\section{The field that removes the freeze-out barrier: limits and scaling}

\subsection{Model and dimensionless groups}

A source or drain extension is frozen out when its electrons are bound to the donors instead of moving in the conduction band. An electric field lowers the barrier that holds them. To find the field at which conduction sets in, we treat a donor as a fixed point charge $+q$ in a medium of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, with $q$ the elementary charge and SI units throughout. The field has uniform magnitude $F$, and the $x$ axis points along the force on the electron. With the zero of energy at the unperturbed band edge at the donor site, the potential energy at distance $r$ is
\begin{equation}
U=-\frac{C}{r}-qFx,\qquad C=\frac{q^2}{4\pi\varepsilon}.
\label{eq:U}
\end{equation}
The bound level lies at $-E_d$ and is taken to be independent of the field. Screening by free carriers is left out, and the band is a single isotropic parabolic valley of mass $m$.

At temperature $T$, and with a possible ionised neighbour at distance $d$, the escape problem contains six quantities: $E_d$, $C$, $qF$, $k_BT$, $\hbar^2/m$ and $d$. All are built from energy and length, so four dimensionless groups remain. The first two quantities define a length and a field,
\begin{equation}
r_d=\frac{C}{E_d},\qquad F_c=\frac{E_d^2}{4qC}=\frac{\pi\varepsilon E_d^2}{q^3},
\label{eq:Fc}
\end{equation}
and we choose the groups
\begin{equation}
f=\frac{F}{F_c},\qquad \theta=\frac{k_BT}{E_d},\qquad
\nu=\sqrt{\frac{mC^2}{2\hbar^2E_d}},\qquad \lambda=\frac{d}{r_d}.
\end{equation}
Any threshold field of this problem is $F_c$ times a function of $\theta$, $\nu$ and $\lambda$. The cold, classical, isolated donor is the limit $\theta\to0$, $\nu\to\infty$, $\lambda\to\infty$. Dimensional analysis fixes its threshold up to a constant, and the constant $1/4$ in Eq.~\eqref{eq:Fc} is derived below. The group $\nu^2$ is the effective Rydberg energy divided by $E_d$. A hydrogenic ground state has $\nu=1$, hence $E_d\propto m/\varepsilon^2$ and $F_c\propto m^2/\varepsilon^3$.

For antimony in germanium we take $E_d=10$ meV and $T=4.2$ K. We use the compiled static dielectric constant $\varepsilon_r=16.2$ (Ioffe Institute, 300 K) and assume that it holds at this temperature. Then
\begin{equation}
r_d=8.89\ \mathrm{nm},\qquad F_c=2.81\ \mathrm{kV/cm},\qquad \theta=0.0362.
\end{equation}
An assumed mass of $0.2$ free-electron masses gives $\nu=1.02$, and an assumed neighbour distance $d=100$ nm gives $\lambda=11.3$. Results that involve $\nu$ or $\lambda$ belong to this model system.

\subsection{The classical threshold}

On the downhill axis put $x=r_d\xi$. Since $qFr_d/E_d=f/4$,
\begin{equation}
\frac{U}{E_d}=-\frac1\xi-\frac{f\xi}{4}.
\end{equation}
This function has a maximum of $-\sqrt f$ at $\xi_s=2/\sqrt f$. Across the axis the same point is a minimum of $U$, so it is a saddle. It lies below the band edge by the Poole--Frenkel lowering
\begin{equation}
\Delta E=E_d\sqrt f=\sqrt{\frac{q^3F}{\pi\varepsilon}}.
\label{eq:PF}
\end{equation}
The remaining barrier $E_d(1-\sqrt f)$ vanishes at $F=F_c$, where the saddle is $2r_d=17.8$ nm from the donor. Just below that field the barrier is $E_d(1-f)/2$ to first order in $1-f$. On the sphere of radius $r_d\xi_s$ the potential energy is lowest at the saddle, so for $f<1$ no classical electron of energy $-E_d$ can cross this sphere.

For $f>1$ escape is allowed by energy, but a second constant of the motion restricts it. Consider orbits with no angular momentum about the axis, and introduce the parabolic coordinates $u=(r+x)/r_d$ and $v=(r-x)/r_d$. With their conjugate momenta in units of $r_d\sqrt{mE_d}$, the energy equation is
\begin{equation}
\frac{2(up_u^2+vp_v^2)}{u+v}-\frac{2}{u+v}-\frac{f(u-v)}{8}=-1.
\end{equation}
Multiplication by $(u+v)/2$ separates it, with a constant $\beta$:
\begin{equation}
up_u^2=\beta-\frac u2+\frac{fu^2}{16},\qquad
vp_v^2=1-\beta-\frac v2-\frac{fv^2}{16}.
\end{equation}
The second equation requires $\beta\le1$ and confines $v$. The first has an allowed interval next to $u=0$ when $\beta>0$. Its right-hand side has the minimum $\beta-1/f$ at $u=4/f$, and while this minimum is negative a forbidden interval separates the inner orbit from infinity. An orbit with a given $\beta$ therefore escapes when
\begin{equation}
F>F_c/\beta,\qquad 0<\beta\le1.
\end{equation}
The orbit along the downhill axis, $\beta=1$, is released at $F_c$. An orbit with $\beta=1/2$ needs $2F_c$, and orbits with $\beta<1/f$ stay bound at any finite field. Thus $F_c$ marks the beginning of classical field ionisation at the energy $-E_d$, not its completion.

\subsection{Temperature: weak and strong lowering}

For $f<1$ a classical electron escapes by thermal activation. Write the zero-field emission rate as $\Gamma_0e^{-1/\theta}$, with an attempt rate $\Gamma_0$ that does not depend on the field. If all emission passes over the saddle, the rate is multiplied by $e^s$, where
\begin{equation}
s=\frac{\Delta E}{k_BT}=\frac{\sqrt f}{\theta}.
\end{equation}
We call this the axial model.

A second model accounts for direction by treating each ray from the donor as an independent channel. A ray at angle $\vartheta$ to the force sees the field $F\cos\vartheta$, so on the downhill hemisphere its barrier is lowered by $\Delta E\sqrt{\cos\vartheta}$. The uphill hemisphere is assigned its zero-field rate. Averaging over solid angle, with $z=\cos\vartheta$, gives the enhancement
\begin{equation}
G(s)=\frac12+\frac12\int_0^1e^{s\sqrt z}\,dz
=\frac12+\frac{1+(s-1)e^s}{s^2}.
\label{eq:G}
\end{equation}
Expanding the integrand for small $s$, and keeping the terms with $e^s$ for large $s$, we find
\begin{equation}
G=1+\frac s3+\frac{s^2}{8}+O(s^3),\qquad
G\simeq\frac{e^s}{s}\left(1-\frac1s\right)\quad(s\gg1).
\label{eq:Glim}
\end{equation}
At small $s$ the linear term is one third of the axial one. At large $s$ the exponent near the axis is $s(1-\vartheta^2/4)$, so emission is confined to a cone of angular width of order $s^{-1/2}$. The solid angle of this cone supplies the factor $1/s$.

For a temperature-independent $\Gamma_0$, the activation energy of the averaged rate $\Gamma=\Gamma_0e^{-1/\theta}G$ is
\begin{equation}
E_a=-\frac{\partial\ln\Gamma}{\partial(1/k_BT)}=E_d-\Delta E\,\frac{G'(s)}{G(s)}.
\end{equation}
It changes from $E_d-\Delta E/3$ at small $s$ to $E_d-\Delta E+k_BT$ at large $s$. The crossover $s=1$ lies at
\begin{equation}
f_T=\theta^2,\qquad F_T=\frac{\pi\varepsilon(k_BT)^2}{q^3},
\end{equation}
which is independent of the binding energy. For $\theta\ge1$ the whole range $f\le1$ has $s\le1$, and the enhancement stays of order unity. For $\theta\ll1$ a range of exponential enhancement opens between $F_T$ and $F_c$. In our setting $F_T=3.68$ V/cm, and $s$ reaches $27.6$ at $F_c$. There the averaged rate is $0.0349$ times the axial one.

\subsection{Mass: tunnelling through the barrier}

At finite $\nu$ the electron can pass under the barrier. We treat the motion along the axis in the WKB approximation, with transmission $e^{-S}$. At the energy $-bE_d$, where $\sqrt f\le b\le1$, the relation $r_d\sqrt{2mE_d}/\hbar=2\nu$ gives
\begin{equation}
S(b,f)=4\nu\int_{\xi_1}^{\xi_2}\sqrt{b-\frac1\xi-\frac{f\xi}{4}}\,d\xi,\qquad
\xi_{1,2}=\frac2f\left(b\mp\sqrt{b^2-f}\right).
\label{eq:S}
\end{equation}
Rescaling $\xi$ by $1/b$ shows that $S(b,f)=b^{-1/2}S(1,f/b^2)$, so it suffices to study the action at the donor level, $S_d(f)=S(1,f)$. The substitution $\xi=(2/f)(1+t\sqrt{1-f})$ yields
\begin{equation}
S_d=4\sqrt2\,\nu\,\frac{1-f}{f}\,J,\qquad
J=\int_{-1}^{1}\sqrt{\frac{1-t^2}{1+t\sqrt{1-f}}}\,dt.
\label{eq:J}
\end{equation}
When the integrand is expanded in $\sqrt{1-f}$, the odd terms integrate to zero and the even terms are positive. Hence $J$ rises monotonically from $\pi/2$ at $f=1$ to $4\sqrt2/3$ at $f=0$. The first two terms give the behaviour near the classical threshold,
\begin{equation}
S_d=2\sqrt2\,\pi\nu\,\frac{1-f}{f}\left[1+\frac{3}{32}(1-f)+O\big((1-f)^2\big)\right].
\label{eq:Snear}
\end{equation}
For large $\nu$ the transmission thus rises to order unity within an interval $1-f\simeq1/(2\sqrt2\,\pi\nu)$, which shrinks to a sharp threshold as $\nu\to\infty$. For small $\nu$ it is of order unity already at $f\simeq32\nu/3$. With the assumed mass, $S_d=1$ at $f=0.901$.

For weak fields we reduce Eq.~\eqref{eq:S} to the complete elliptic integrals $\mathsf K$ and $\mathsf E$ of parameter $\mu=1-\xi_1/\xi_2$ (the square of the modulus):
\begin{equation}
S_d=\frac{4\nu}{3}\sqrt{f\xi_2}\,\big[(\xi_1+\xi_2)\mathsf E(\mu)-2\xi_1\mathsf K(\mu)\big].
\label{eq:Sell}
\end{equation}
As $f\to0$, $\xi_1\to1$, $1-\mu\simeq f/4$ and $\sqrt{f\xi_2}\simeq2(1-f/8)$. Also $\mathsf K\simeq\frac12\ln(64/f)$ and $\mathsf E\simeq1+(f/8)(\mathsf K-\frac12)$. With $\xi_1+\xi_2=4/f$ it follows that
\begin{equation}
S_d=\frac{32\nu}{3f}-2\nu\left(\ln\frac{64}{f}+1\right)+O(f\ln f).
\label{eq:Sweak}
\end{equation}
The first term is the action of a triangular barrier of height $E_d$. The second is the effect of the Coulomb tail, which multiplies the transmission by $(64e/f)^{2\nu}$.

\subsection{Crossover from activation to tunnelling}

To combine the two mechanisms in the axial model, treat the energies between the level and the saddle as a continuum with Boltzmann weights. We assign to the rate the largest product of weight and transmission, and hold the prefactor at $\Gamma_0$:
\begin{equation}
\Gamma=\Gamma_0e^{-\Phi},\qquad
\Phi=\min_{\sqrt f\le b\le1}\left[\frac{1-b}{\theta}+S(b,f)\right].
\label{eq:Phi}
\end{equation}
An interior minimum requires $\partial S/\partial b=1/\theta$. Differentiating Eq.~\eqref{eq:S} and putting $\xi=\xi_1\cos^2\varphi+\xi_2\sin^2\varphi$ gives
\begin{equation}
\frac{\partial S}{\partial b}=\frac{8\nu}{\sqrt f}\int_0^{\pi/2}
\sqrt{\xi_1\cos^2\varphi+\xi_2\sin^2\varphi}\,d\varphi
=8\nu\sqrt{\frac{\xi_2}{f}}\,\mathsf E(\mu).
\label{eq:Sb}
\end{equation}
Add the integrands at $\varphi$ and $\pi/2-\varphi$. The square of their sum is
\begin{equation}
\frac{4b}{f}+2\sqrt{\frac4f+\frac{4(b^2-f)}{f^2}\sin^22\varphi},
\end{equation}
which increases with $b$ and decreases with $f$. The slope $\partial S/\partial b$ therefore does the same. In particular $S$ is convex in $b$, and the minimum in Eq.~\eqref{eq:Phi} is unique.

At the top of the barrier $\xi_1=\xi_2=2/\sqrt f$, and the slope takes its smallest value,
\begin{equation}
\left.\frac{\partial S}{\partial b}\right|_{b=\sqrt f}=\frac{f^{-3/4}}{\theta_*},\qquad
\theta_*=\frac{1}{4\sqrt2\,\pi\nu}.
\label{eq:top}
\end{equation}
The minimum stays at the top, with $\Phi=(1-\sqrt f)/\theta$, as long as this slope exceeds $1/\theta$. That is the case for fields below
\begin{equation}
f_x=(\theta/\theta_*)^{4/3}.
\end{equation}
For $\theta>\theta_*$ activation over the saddle governs the whole range $f<1$. In the model $\theta_*$ corresponds to $6.41$ K, so the temperature of our setting lies below it.

For $\theta<\theta_*$ the optimal energy leaves the top at $f_x$ and sinks as the field grows. It reaches the donor level at the field $f_g$ for which Eq.~\eqref{eq:Sb}, taken at $b=1$, equals $1/\theta$. Above $f_g$ we have $\Phi=S_d$, independent of temperature. When $\nu\theta\to0$, the leading term of Eq.~\eqref{eq:Sweak} gives $S\simeq32\nu b^{3/2}/(3f)$, and the optimum is $\sqrt b=f/(16\nu\theta)$. Consequently
\begin{equation}
f_g\simeq16\nu\theta,\qquad
\Phi\simeq\frac1\theta-\frac{f^2}{768\,\nu^2\theta^3}\quad(f_x\ll f\ll f_g).
\end{equation}
In this window of thermally assisted tunnelling the logarithm of the enhancement grows as $F^2$ instead of $\sqrt F$. Its upper edge is the field $2\sqrt{2mE_d}\,k_BT/(q\hbar)$, and its relative width $f_g/f_x$ grows as $(\nu\theta)^{-1/3}$. For our parameters the full equations give $f_x=0.569$ and $f_g=0.639$. The two differ by less than a fifth, so the model passes from activation to tunnelling from the level without a developed $F^2$ range.

\subsection{Spacing: an ionised neighbour}

Place a second positive charge on the downhill axis at $\xi=\lambda$. It adds $-1/(\lambda-\xi)$ to $U/E_d$. We let it shift the level by its potential energy at the donor site, $-E_d/\lambda$. The barrier between the two centres is then $E_d(1-\delta)$, with
\begin{equation}
\delta=\min_{0<\xi<\lambda}\left[\frac1\xi+\frac{1}{\lambda-\xi}-\frac1\lambda+\frac{f\xi}{4}\right].
\label{eq:delta}
\end{equation}
In a weak field the barrier top lies near the midpoint. With $\xi=\lambda/2+\eta$, the bracket is $3/\lambda+f\lambda/8+f\eta/4+16\eta^2/\lambda^3$ to second order in $\eta$. Its minimum is
\begin{equation}
\delta\simeq\frac3\lambda+\frac{f\lambda}{8}-\frac{f^2\lambda^3}{1024}.
\end{equation}
The leading field-dependent lowering is now $qFd/2$, linear in $F$, because the geometry fixes the position of the top. At zero field the barrier vanishes for $\lambda=3$, that is, for $d=26.7$ nm.

In a strong field the top lies at $\xi\ll\lambda$, where the neighbour contributes $\xi/\lambda^2+\xi^2/\lambda^3+\dots$ to the bracket. Evaluating these terms at $\xi_s$ gives
\begin{equation}
\delta=\sqrt f+\frac{2}{\lambda^2\sqrt f}+\frac{4}{\lambda^3f}+O(\lambda^{-4}).
\end{equation}
The linear and square-root laws cross over where the saddle of the isolated donor reaches the midpoint, at $f_N=16/\lambda^2$. For large $\lambda$ the condition $\delta=1$ places the removal of the barrier at
\begin{equation}
f=1-\frac{4}{\lambda^2}-\frac{8}{\lambda^3}+O(\lambda^{-4}).
\end{equation}
The leading correction is the field of the neighbour at the donor site, $C/(qd^2)$, in units of $F_c$. For the assumed spacing the expansion gives $0.963$, and Eq.~\eqref{eq:delta} solved numerically gives $0.962$.

\subsection{Onset of conduction}

Consider a neutral, uncompensated extension with donor density $N$, in which every donor emits as an isolated centre. The free-electron density $n$ then equals the density of ionised donors. We assume Boltzmann statistics in the band, a twofold degenerate donor level, a capture coefficient $c$ that does not depend on the field, and a mobility that depends neither on the field nor on the ionised fraction. Impact ionisation and injection from the contacts are left out. The ionised fraction $y=n/N$ is then also the conductivity relative to that of the fully ionised extension.

The steady state obeys $\Gamma(N-n)=cn^2$. At zero field this must reduce to the law of mass action, $n^2/(N-n)=(N_c/2)e^{-1/\theta}$, which fixes $\Gamma_0/c=N_c/2$. Hence
\begin{equation}
\frac{y^2}{1-y}=\frac{N_c}{2N}e^{-\Phi},\qquad
N_c=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}.
\label{eq:y}
\end{equation}
For $y\ll1$ the conductivity varies as $e^{-\Phi/2}$, with half the exponent of the emission rate. Define the onset as the field $f_{\rm on}$ at which $y$ reaches a prescribed value. This means $\Phi=\Lambda$, with
\begin{equation}
\Lambda=\ln\frac{N_c(1-y)}{2Ny^2},
\end{equation}
and we take $0<\Lambda<1/\theta$. In the activated and the tunnelling regimes, respectively,
\begin{equation}
f_{\rm on}=(1-\theta\Lambda)^2\quad(f_{\rm on}<f_x),\qquad
f_{\rm on}=\left(1+\frac{\Lambda}{4\sqrt2\,\nu J}\right)^{-1}\quad(f_{\rm on}>f_g),
\label{eq:on}
\end{equation}
where $J$ is evaluated at $f_{\rm on}$. The tunnelling result tends to $1-\Lambda/(2\sqrt2\,\pi\nu)$ for $\Lambda\ll\nu$ and to $32\nu/(3\Lambda)$ for $\Lambda\gg\nu$.

Bounds valid in all three regimes follow from Eq.~\eqref{eq:Phi}. The minimum cannot exceed either end value, $(1-\sqrt f)/\theta$ or $S_d$, and the largest value of $J$ gives $S_d\le32\nu(1-f)/(3f)$. Convexity and Eq.~\eqref{eq:top} give $S\ge(b-\sqrt f)/\theta_*$, so that $\Phi\ge(1-\sqrt f)/\theta_m$, where $\theta_m$ is the larger of $\theta$ and $\theta_*$. For $\theta_m\Lambda<1$, therefore,
\begin{equation}
(1-\theta_m\Lambda)^2\le f_{\rm on}\le
\min\left\{(1-\theta\Lambda)^2,\ \left(1+\frac{3\Lambda}{32\nu}\right)^{-1}\right\}.
\label{eq:bounds}
\end{equation}
In the axial model the onset lies below $F_c$, and it approaches $F_c$ when $\theta\Lambda$ and $\Lambda/\nu$ both tend to zero. Cooling at fixed $\Lambda$ removes the first of these two offsets and leaves the second.

In the classical ray model the onset condition is $G(s)=e^{s_0}$, with $s_0=1/\theta-\Lambda$. Since $G$ increases with $s$, the onset lies in the activated range $f<1$ when $\Lambda>1/\theta-\ln G(1/\theta)$. Under this condition and for $s_0\gg1$, Eq.~\eqref{eq:Glim} gives $s\simeq s_0+\ln s_0$, or
\begin{equation}
\sqrt{f_{\rm on}}\simeq1-\theta\Lambda+\theta\ln s_0.
\end{equation}
The narrow emission cone thus moves the onset to a higher field.

\subsection{Numbers for the model extension}

The characteristic fields of the setting are collected below. The values of $f_N$, $f_x$ and $f_g$ rest on the assumed spacing and mass.
\begin{center}
\begin{tabular}{llcc}
\hline
Event & Symbol & $f$ & $F$ (kV/cm)\\
\hline
Lowering equals $k_BT$ & $f_T$ & $0.00131$ & $0.00368$\\
Saddle at half the spacing & $f_N$ & $0.126$ & $0.356$\\
Tunnelling below the top begins & $f_x$ & $0.569$ & $1.60$\\
Tunnelling from the level begins & $f_g$ & $0.639$ & $1.80$\\
Saddle reaches the level & & $1$ & $2.81$\\
\hline
\end{tabular}
\end{center}

Assume a donor density $N=10^{15}$ cm$^{-3}$ and an extension length $L=500$ nm, so that the voltage drop is $V=FL$ and $F_cL=141$ mV. The assumed mass gives $N_c=3.72 \times 10^{15}$ cm$^{-3}$. By Eq.~\eqref{eq:y} the ionised fraction rises from $1.36 \times 10^{-6}$ at zero field to $0.721$ at $F_c$, where $\Phi=0$ and capture still keeps part of the donors neutral.

The ionised fraction climbs by more than five decades between zero field and $F_c$, as the figure shows for $T=4.2$ K, $N=10^{15}$ cm$^{-3}$ and $\nu=1.02$. The axial curves with and without tunnelling coincide below $f_x$ and separate only slightly above it. The classical ray average, with $e^{-\Phi}$ replaced by $e^{-1/\theta}G$ in Eq.~\eqref{eq:y}, lies below both and reaches only $y=0.22$ at $F_c$.

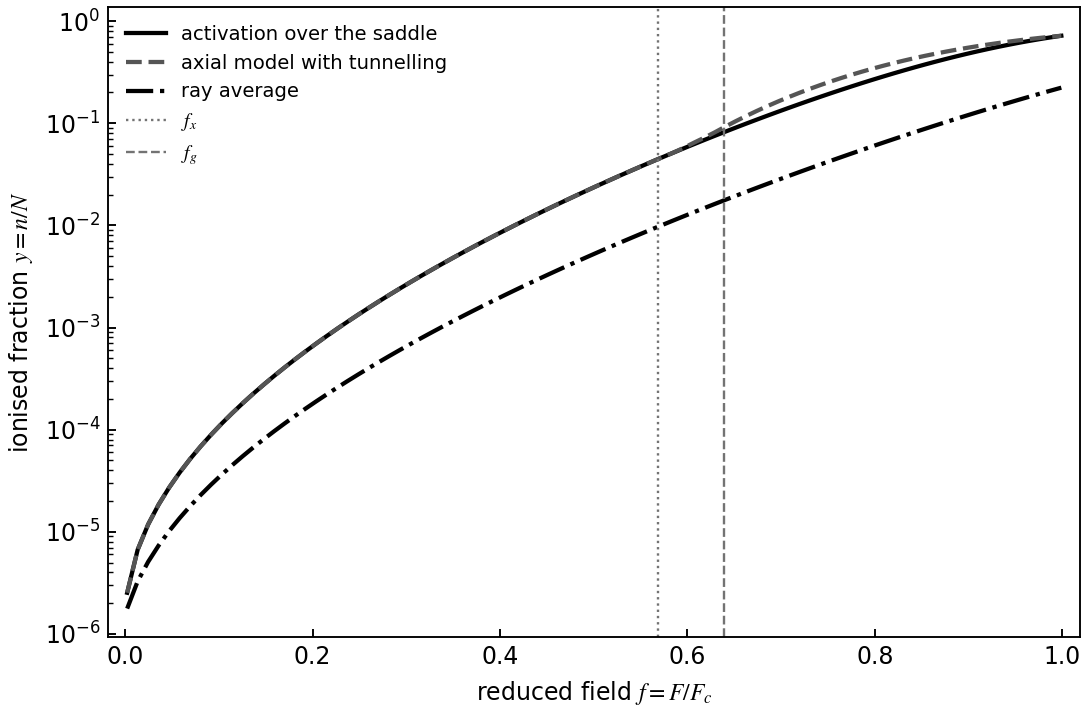

The next table gives $f_{\rm on}$ for three prescribed fractions. The columns refer to classical activation over the saddle, to the ray average of Eq.~\eqref{eq:G} solved numerically, and to the axial model with tunnelling, Eq.~\eqref{eq:Phi}. The voltage belongs to the last of these.
\begin{center}
\begin{tabular}{cccccc}
\hline
$y$ & $\Lambda$ & Saddle & Ray average & With tunnelling & $V$ (mV)\\
\hline
$0.001$ & $14.4$ & $0.228$ & $0.337$ & $0.228$ & $32.1$\\
$0.01$ & $9.82$ & $0.415$ & $0.572$ & $0.415$ & $58.4$\\
$0.1$ & $5.12$ & $0.664$ & $0.872$ & $0.647$ & $91.0$\\
\hline
\end{tabular}
\end{center}
The first two axial onsets lie below $f_x$, so tunnelling leaves them unchanged. The third lies above $f_g$, where tunnelling lowers the onset, though by less than the ray average raises it. Every onset in the table falls between $F_c/5$ and $F_c$. The field $F_c=\pi\varepsilon E_d^2/q^3$ thus sets the scale for conduction through the model extension, while $\theta\Lambda$, $\Lambda/\nu$ and the angular spread of the emission determine at what fraction of it conduction begins.